\section{Two currents, one potential}

A Pt particle on Si in HF with dissolved oxygen forms a short-circuited local cell. Oxygen is reduced on the Pt, and Si dissolves beside it:
\begin{align}
\mathrm{O_2 + 4H^+ + 4e^-} &\rightarrow \mathrm{2H_2O}, \\
\mathrm{Si + 6HF} &\rightarrow \mathrm{SiF_6^{2-} + 6H^+ + 4e^-}.
\end{align}
The model takes these as the two half-reactions, so four electrons pass from Si to Pt for each dissolved Si atom.

Its premises are:
\begin{itemize}
\item Pt and Si share one electrode potential $E$, measured against a fixed reference electrode. There is no ohmic drop in the solid, the contact or the solution.
\item Oxygen is reduced on the Pt area $A_c$, and Si dissolves on the exposed area $A_a$. Both areas are held fixed.
\item Each half-reaction follows a Tafel law in one direction, with constant concentrations at the surface.
\end{itemize}

Both currents are counted as positive magnitudes:
\begin{align}
I_c(E) &= J_c\,e^{-(E-E_c)/b_c}, & J_c &= A_c i_{0c}, \\
I_a(E) &= J_a\,e^{(E-E_a)/b_a}, & J_a &= A_a i_{0a}.
\end{align}
Here $E_c$ and $E_a$ are the equilibrium potentials, and $i_{0c}$ and $i_{0a}$ are the exchange current densities. The slopes $b_c$ and $b_a$ are positive voltages per factor $e$ in current; a slope per decade is larger by the factor $\ln 10$.

With no external lead, the net current is zero. The mixed potential is therefore the value of $E$ at which $I_c=I_a$, and the common value is the etch current $I$.

\section{The smallest model with unequal slopes}

Take one particle, one patch of Si and the assumed slopes
\begin{equation}
b_a=b, \qquad b_c=2b .
\end{equation}
The unequal slopes show which exponent belongs to which electrode, and the ratio 2 turns the current balance into a cubic equation. Define
\begin{equation}
y=e^{(E-E_a)/(2b)}, \qquad g=e^{(E_c-E_a)/(2b)} .
\end{equation}
Since $(E-E_c)/(2b)=(E-E_a)/(2b)-(E_c-E_a)/(2b)$, the two currents become
\begin{equation}
I_c=\frac{J_c\,g}{y}, \qquad I_a=J_a\,y^2 .
\end{equation}
Setting them equal gives
\begin{equation}
y^3=\frac{g J_c}{J_a} .
\end{equation}
The right-hand side is positive, so there is one positive root. Inserting it in $I=J_a y^2$ and in $E=E_a+2b\ln y$ gives
\begin{align}
I &= J_c^{2/3}J_a^{1/3}\,e^{(E_c-E_a)/(3b)}, \\
E &= \frac{E_c+2E_a}{3}+\frac{2b}{3}\ln\frac{J_c}{J_a} .
\end{align}

\section{Numbers for one cell}

Let the surface be a square array of hemispherical particles with radius $r$ and pitch $p$. The flat face of each hemisphere covers the Si, and its curved face touches the solution. Per square cell,
\begin{equation}
A_c=2\pi r^2, \qquad A_a=p^2-\pi r^2 .
\end{equation}
The geometry is given and the electrochemical parameters are assumed, so the results describe this model rather than a measured Pt/Si sample.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status \\ \hline
$r$ & 20 nm & given \\
$p$ & 100 nm & given \\
$b$ & 30 mV & assumed \\
$i_{0c}$ & 0.1 mA/m$^2$ & assumed \\
$i_{0a}$ & 1 mA/m$^2$ & assumed \\
$E_c$ & 1.0 V & assumed \\
$E_a$ & 0.1 V & assumed
\end{tabular}
\end{center}

The root is $y=$ 45.5. It gives a mixed potential of 0.329 V, which lies between $E_a$ and $E_c$, and an etch current of 18.1 fA per cell. Putting this potential back into the cathodic Tafel law gives 18.1 fA, as the balance requires.

The line for Si dissolution rises twice as steeply as the line for oxygen reduction falls. The plot shows $I_a$ and $I_c$ per cell on a logarithmic scale against the shared potential $E$, with the geometry and the electrochemical parameters fixed at the values in the table. Below the crossing at 0.329 V the cathodic current is the larger one, and above it the anodic current is.

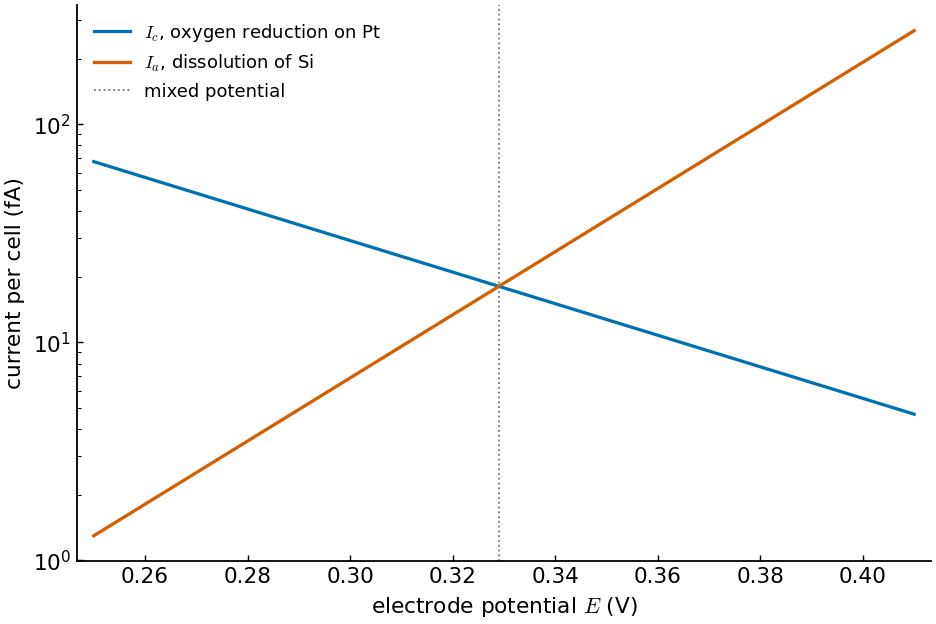

Dividing the current by $4e$, with $e$ here the elementary charge, gives 28.2 Si atoms dissolved per millisecond in each cell. The currents on the two electrodes are equal, but their densities differ because the areas differ: 0.719 mA/cm$^2$ on Pt and 0.207 mA/cm$^2$ on exposed Si.

\section{The general statement}

For any positive slopes, take the logarithm of $I_c=I_a$:
\begin{equation}
\ln J_c-\frac{E-E_c}{b_c}=\ln J_a+\frac{E-E_a}{b_a} .
\end{equation}
The left side falls with $E$ and the right side rises, both linearly, so they cross once. Multiplying by $b_a b_c$ and collecting the terms in $E$ gives
\begin{equation}
E=\frac{b_aE_c+b_cE_a}{b_a+b_c}
+\frac{b_ab_c}{b_a+b_c}\ln\frac{J_c}{J_a} .
\end{equation}
Insert this in $\ln I=\ln J_a+(E-E_a)/b_a$. The coefficient of $\ln J_c$ is $b_c/(b_a+b_c)$, and that of $\ln J_a$ is $1-b_c/(b_a+b_c)=b_a/(b_a+b_c)$. The equilibrium potentials combine to $(E_c-E_a)/(b_a+b_c)$. Hence
\begin{equation}
I=(A_c i_{0c})^{\frac{b_c}{b_a+b_c}}
(A_a i_{0a})^{\frac{b_a}{b_a+b_c}}
\exp\!\left(\frac{E_c-E_a}{b_a+b_c}\right).
\end{equation}

Setting $b_a=b$ and $b_c=2b$ turns the exponents into $2/3$ and $1/3$ and the voltage in the denominator into $3b$. This is the result of the cubic equation, term by term. With the values in the table, the general formula gives 18.1 fA.

\section{Reading the exponents}

Each prefactor is weighted by the slope of its own reaction. A larger slope means that a given change of potential alters that current by a smaller factor. In the limit $b_c\to\infty$, with the other parameters fixed, the cathodic law becomes the constant current $J_c$, and the general formula gives $I\to J_c$.

In the small model, with all other parameters fixed:
\begin{itemize}
\item Doubling $A_c$ multiplies the etch current by $2^{2/3}$, or 1.59.
\item Doubling $A_a$ multiplies it by $2^{1/3}$, or 1.26.
\item Raising $E_c$ by $3b$, or 90 mV, multiplies it by $e$ (the base of natural logarithms) and raises the mixed potential by $b$.
\end{itemize}

\section{Which particle size gives the largest current?}

At fixed pitch, a larger particle adds Pt area but covers Si. Let $f=\pi r^2/p^2$ be the covered fraction. Then $A_c=2fp^2$ and $A_a=(1-f)p^2$, so
\begin{equation}
I(f)\propto f^{2/3}(1-f)^{1/3} .
\end{equation}
Setting the derivative of $\ln I$ to zero gives
\begin{equation}
\frac{2}{3f}=\frac{1}{3(1-f)}
\quad\Longrightarrow\quad f=\frac23 .
\end{equation}
The second derivative of $\ln I$ is $-2/(3f^2)-1/[3(1-f)^2]$, which is negative, so this is the maximum. The corresponding radius is
\begin{equation}
r_{\max}=p\sqrt{\frac{2}{3\pi}},
\end{equation}
or 46.1 nm for the pitch in the table. It is less than $p/2$, so neighbouring particles do not touch. The etch current per cell is then 2.21 times its value at the tabulated radius.

For general slopes the same steps give $f=b_c/(b_a+b_c)$ as the stationary point of the formula. The best covered fraction equals the exponent of the Pt area, provided that the array can reach this coverage without contact between particles, that is, $f<\pi/4$.